# From a heat-capacity fit to an equilibrium constant

**Conventions.** All quantities are molar and refer to the pure substance at the standard pressure $p^\circ$ of one bar. The gases are ideal. Each substance stays in one phase, and one fit covers the whole range between the reference temperature $T_0$ = 298.15 K and $T$. The zero of enthalpy is set by $H(T_0)=\Delta_fH(T_0)$, so an element in its reference form has $H(T_0)=0$. In $\ln T$ the symbol $T$ means the number of kelvins.

At each **Predict**, cover what follows and write your answer first.

## Problem 1. Integrate the NASA polynomial

Given

$$\frac{C_p}{R}=a_1+a_2T+a_3T^2+a_4T^3+a_5T^4,$$

find $H/(RT)$ and $S/R$, and fix the two integration constants from $H(T_0)$ and $S(T_0)$.

**Predict:** which of the two functions contains a logarithm?

**Solution.** At constant pressure $dH=C_p\,dT$ and $dS=(C_p/T)\,dT$. Dividing by $T$ turns the constant $a_1$ into $a_1/T$, so the logarithm appears in $S$. Term by term, with $Ra_6$ as the constant in $H$ and $Ra_7$ as the constant in $S$,

$$\frac{H}{RT}=a_1+\frac{a_2T}{2}+\frac{a_3T^2}{3}+\frac{a_4T^3}{4}+\frac{a_5T^4}{5}+\frac{a_6}{T},$$

$$\frac{S}{R}=a_1\ln T+a_2T+\frac{a_3T^2}{2}+\frac{a_4T^3}{3}+\frac{a_5T^4}{4}+a_7.$$

Setting $T=T_0$ gives

$$a_6=\frac{H(T_0)}{R}-\sum_{k=1}^{5}\frac{a_kT_0^k}{k},\qquad a_7=\frac{S(T_0)}{R}-a_1\ln T_0-\sum_{k=2}^{5}\frac{a_kT_0^{k-1}}{k-1}.$$

Thus $a_6$ is a temperature and $a_7$ a pure number.

## Problem 2. Integrate the Shomate form

Let $t=T/\theta$ with $\theta$ = 1000 K, and

$$C_p=A+Bt+Ct^2+Dt^3+\frac{E}{t^2},$$

where $A$ to $E$ are in J/(mol K). Find $H$ and $S$.

**Predict:** what sign and what factor does the $E$ term acquire in each?

**Solution.** Since $dT=\theta\,dt$ and $dT/T=dt/t$, the new integrals are $\int t^{-2}dt=-1/t$ and $\int t^{-3}dt=-1/(2t^2)$. Hence

$$H=\theta\left(At+\frac{Bt^2}{2}+\frac{Ct^3}{3}+\frac{Dt^4}{4}-\frac{E}{t}+F\right),$$

$$S=A\ln t+Bt+\frac{Ct^2}{2}+\frac{Dt^3}{3}-\frac{E}{2t^2}+G.$$

Because $\theta$ is one kilokelvin, the number in the large bracket is $H$ in kJ/mol. With $t_0=T_0/\theta$, the constants are

$$F=\frac{H(T_0)}{\theta}-At_0-\frac{Bt_0^2}{2}-\frac{Ct_0^3}{3}-\frac{Dt_0^4}{4}+\frac{E}{t_0},$$

$$G=S(T_0)-A\ln t_0-Bt_0-\frac{Ct_0^2}{2}-\frac{Dt_0^3}{3}+\frac{E}{2t_0^2}.$$

## Problem 3. Obtain $\ln K$ in closed form

For a reaction with stoichiometric numbers $\nu_i$ (positive for products), write $\Delta X=\sum_i\nu_iX_i$. Express $\ln K$ through the coefficients of either fit.

**Predict:** the $E$ term enters $H/T$ as $-E/t^2$ and $S$ as $-E/(2t^2)$. What remains in $S-H/T$?

**Solution.** The standard chemical potential is $\mu^\circ=H-TS$, and $\ln K=-\Delta\mu^\circ/(RT)=\Delta S/R-\Delta H/(RT)$. Subtracting the expressions of Problem 1 gives

$$\ln K=\Delta a_1(\ln T-1)+\sum_{k=2}^{5}\frac{\Delta a_kT^{k-1}}{k(k-1)}-\frac{\Delta a_6}{T}+\Delta a_7.$$

In the Shomate form the remainder is $-E/(2t^2)+E/t^2=+E/(2t^2)$, so

$$R\ln K=\Delta A(\ln t-1)+\frac12\left(\Delta B\,t+\frac{\Delta C\,t^2}{3}+\frac{\Delta D\,t^3}{6}+\frac{\Delta E}{t^2}\right)-\frac{\Delta F}{t}+\Delta G.$$

Here $\Delta G$ is the change of the Shomate constant $G$, not a Gibbs energy. Differentiating either line returns the van 't Hoff equation $d\ln K/dT=\Delta H/(RT^2)$.

## Problem 4. When can the forms be translated term by term?

Find the conditions under which a NASA and a Shomate fit describe the same $C_p(T)$ on an interval, and give the translation.

**Predict:** which two coefficients stand in the way?

**Solution.** Subtract the two forms and multiply by $T^2$. The result is a polynomial that vanishes on an interval, so each of its coefficients is zero. The Shomate form has no $T^4$ term and the NASA form has no $T^{-2}$ term. Equality therefore requires $a_5=0$ and $E=0$. Matching the other powers gives

$$a_1=\frac{A}{R},\quad a_2=\frac{B}{R\theta},\quad a_3=\frac{C}{R\theta^2},\quad a_4=\frac{D}{R\theta^3}.$$

Comparing $H$ and $S$, with $\ln t=\ln T-\ln\theta$ and $\theta$ in kelvins inside the logarithm, gives

$$a_6=\frac{\theta F}{R},\qquad a_7=\frac{G-A\ln\theta}{R}.$$

The second relation carries a logarithm because the two forms measure temperature in different units.

## Problem 5. Translate a fit with $E\neq0$

Replace $1/t^2$ by a quartic $p(t)=\sum_{k=0}^4p_kt^k$ that agrees with it at five distinct positive nodes $t_1,\dots,t_5$. Find $p_k$ and the remainder, then translate in both directions.

**Predict:** the polynomial $q(t)=1-t^2p(t)$ has degree at most six. How many of its zeros do you know already?

**Solution.** Five zeros are known, the nodes. Also $q(0)=1$, and $q$ has no term linear in $t$. These facts leave

$$q(t)=(1+e_1t)\prod_{i=1}^5\left(1-\frac{t}{t_i}\right),\qquad e_1=\sum_{i=1}^5\frac1{t_i},$$

since the factor $1+e_1t$ cancels the linear term $-e_1t$ of the product. Let $e_k$ be the sum of all products of $k$ different numbers $1/t_i$, with $e_6=0$. Comparing coefficients of $t^{k+2}$ yields

$$p_k=(-1)^k\left(e_1e_{k+1}-e_{k+2}\right),\qquad k=0,\dots,4,$$

and the remainder is $r(t)=1/t^2-p(t)=q(t)/t^2$.

From Shomate to NASA, with $c_0,\dots,c_4=A,B,C,D,0$,

$$a_{k+1}=\frac{c_k+Ep_k}{R\theta^k}.$$

Then recompute $a_6$ and $a_7$ from Problem 1, so that $H(T_0)$ and $S(T_0)$ are kept.

**Predict:** how would you go back from a NASA fit with $a_5\neq0$?

Solve the same relations in reverse. Since $p_4=e_1e_5>0$, first take $E=R\theta^4a_5/p_4$, then $c_k=R\theta^ka_{k+1}-Ep_k$ for $k=0,\dots,3$, and fix $F$ and $G$ by Problem 2. The two heat capacities again agree at the nodes.

The translated heat capacity differs from the Shomate one by $-E\,r(t)$. With both enthalpies anchored at $T_0$,

$$H_{\rm NASA}-H_{\rm Shomate}=-E\theta\int_{t_0}^{t}r(t')\,dt'.$$

## Problem 6. Methane at 800 K in both forms

Take a model of the process gas CH$_4$, together with models of solid carbon and H$_2$ for the next problem. All entries below are assumed, round parameters, apart from the zero enthalpies of the elements, which are the convention. Coefficients and entropies are in J/(mol K), enthalpies in kJ/mol.

| Model substance | $A$ | $B$ | $C$ | $D$ | $E$ | $H(T_0)$ | $S(T_0)$ |
|---|---|---|---|---|---|---|---|
| CH$_4$ (gas) | −1 | 110 | −45 | 6 | 0.7 | −75 | 185 |
| C (solid) | 17 | 5 | 0 | 0 | −0.9 | 0 | 6 |
| H$_2$ (gas) | 28 | 2 | 0 | 0 | 0 | 0 | 130 |

Translate the CH$_4$ fit with nodes at 300, 400, 600, 800 and 1000 K, and compare $C_p$, $H$ and $S$ at 800 K.

**Predict:** which of the three must agree?

**Solution.** The heat capacity must agree, because 800 K is a node. $H$ and $S$ collect the remainder on the way from $T_0$. Problem 5 gives the coefficients:

| Coefficient | Value | Unit |
|---|---|---|
| $a_1$ | 4.8370 | 1 |
| $a_2$ | −0.011090 | K$^{-1}$ |
| $a_3$ | 4.2500 × 10⁻⁵ | K$^{-2}$ |
| $a_4$ | −4.1995 × 10⁻⁸ | K$^{-3}$ |
| $a_5$ | 1.4251 × 10⁻¹¹ | K$^{-4}$ |
| $a_6$ | −10268.9 | K |
| $a_7$ | −3.5487 | 1 |

The integrated forms, evaluated with unrounded coefficients, then give:

| At 800 K | Shomate | NASA |
|---|---|---|
| $C_p$ in J/(mol K) | 62.366 | 62.366 |
| $H$ in kJ/mol | -50.398 | -50.395 |
| $S$ in J/(mol K) | 231.178 | 231.184 |

The enthalpy difference, NASA minus Shomate, is 3.47 J/mol, which equals the remainder integral of Problem 5.

**Predict:** is the tabulated $H$ the enthalpy of formation at 800 K?

It is not. The elements have also been heated from $T_0$, and their enthalpies at 800 K must be subtracted. The next problem does this.

## Problem 7. The equilibrium constant at 800 K

For the same models, find $\ln K$ of the reaction that forms one mole of CH$_4$ from one mole of solid carbon and two moles of H$_2$, and the mole fraction $x$ of CH$_4$ in a CH$_4$/H$_2$ gas that is in equilibrium with the solid at total pressure $p^\circ$.

**Predict:** suppose you kept $\Delta H$ and $\Delta S$ at their $T_0$ values. Would $\ln K$ come out too high or too low?

**Solution.** Each difference is the CH$_4$ value minus the carbon value minus twice the H$_2$ value. At $T_0$ this gives $\Delta H$ = −75.0 kJ/mol and $\Delta S$ = −81.0 J/(mol K). The coefficient differences are $\Delta A$ = −74.0, $\Delta B$ = 101, $\Delta C$ = −45.0, $\Delta D$ = 6.00 and $\Delta E$ = 1.60 J/(mol K).

The anchoring relations are linear, so they hold for the differences too: $\Delta F$ = −51.674 J/(mol K) and $\Delta G$ = −189.72 J/(mol K). At 800 K the model's enthalpy of formation of CH$_4$ is $\Delta H$ = −87.62 kJ/mol. The closed form of Problem 3 yields

- Shomate: $\ln K$ = 0.2998
- translated NASA: $\ln K$ = 0.3004

Now check your prediction. Inserting the integrals for $\Delta H$ and $\Delta S$ gives

$$\ln K=-\frac{\Delta H(T_0)}{RT}+\frac{\Delta S(T_0)}{R}+\frac1R\int_{T_0}^{T}\Delta C_p(T')\left(\frac1{T'}-\frac1T\right)dT'.$$

The weight in round brackets is positive for $T'<T$, so a negative $\Delta C_p$ lowers $\ln K$. Here $\Delta C_p$ is −29.7 J/(mol K) at $T_0$ and −16.4 J/(mol K) at $T$. The first two terms alone give 1.53, which is too high; the integral contributes −1.23.

The full Shomate $\ln K$ is compared here with the estimate that keeps $\Delta H$ and $\Delta S$ at their $T_0$ values, both plotted against temperature for the model parameters of Problem 6. The estimate lies above the full curve throughout, and the gap widens on heating. It therefore puts $K=1$ too high, at 926 K, while the full curve crosses zero at a lower temperature.

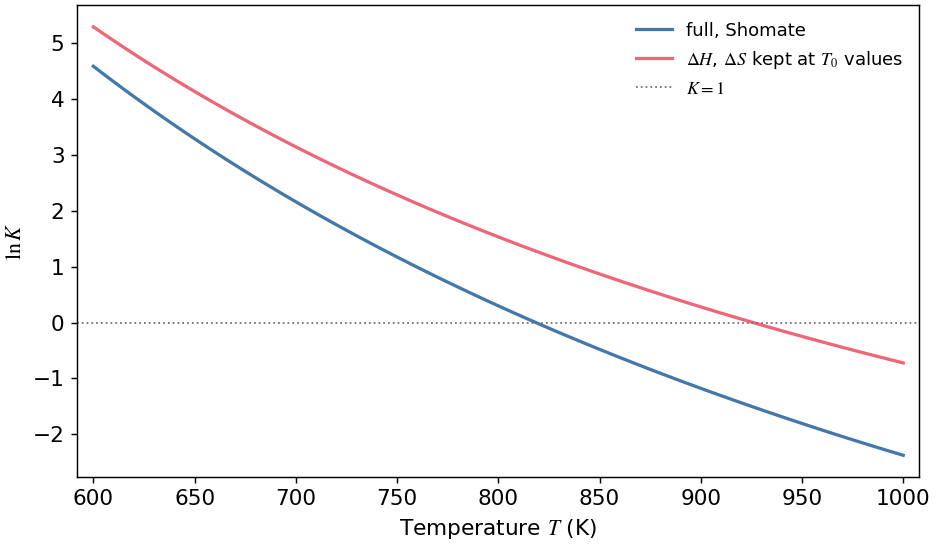

For the composition, the pure solid at $p^\circ$ has activity 1, and the partial pressures are $xp^\circ$ and $(1-x)p^\circ$. Hence $K=x/(1-x)^2$, or $x^2-2\beta x+1=0$ with $\beta=1+K^{-1}/2$. The product of the roots is 1, and the root below 1 is

$$x=\beta-\sqrt{\beta^2-1}.$$

With the Shomate value, $K$ = 1.35 and $x$ = 0.433. Since $K>1$, a gas with CH$_4$ and H$_2$ each at partial pressure $p^\circ$ has a reaction quotient below $K$, and the model reaction runs toward CH$_4$.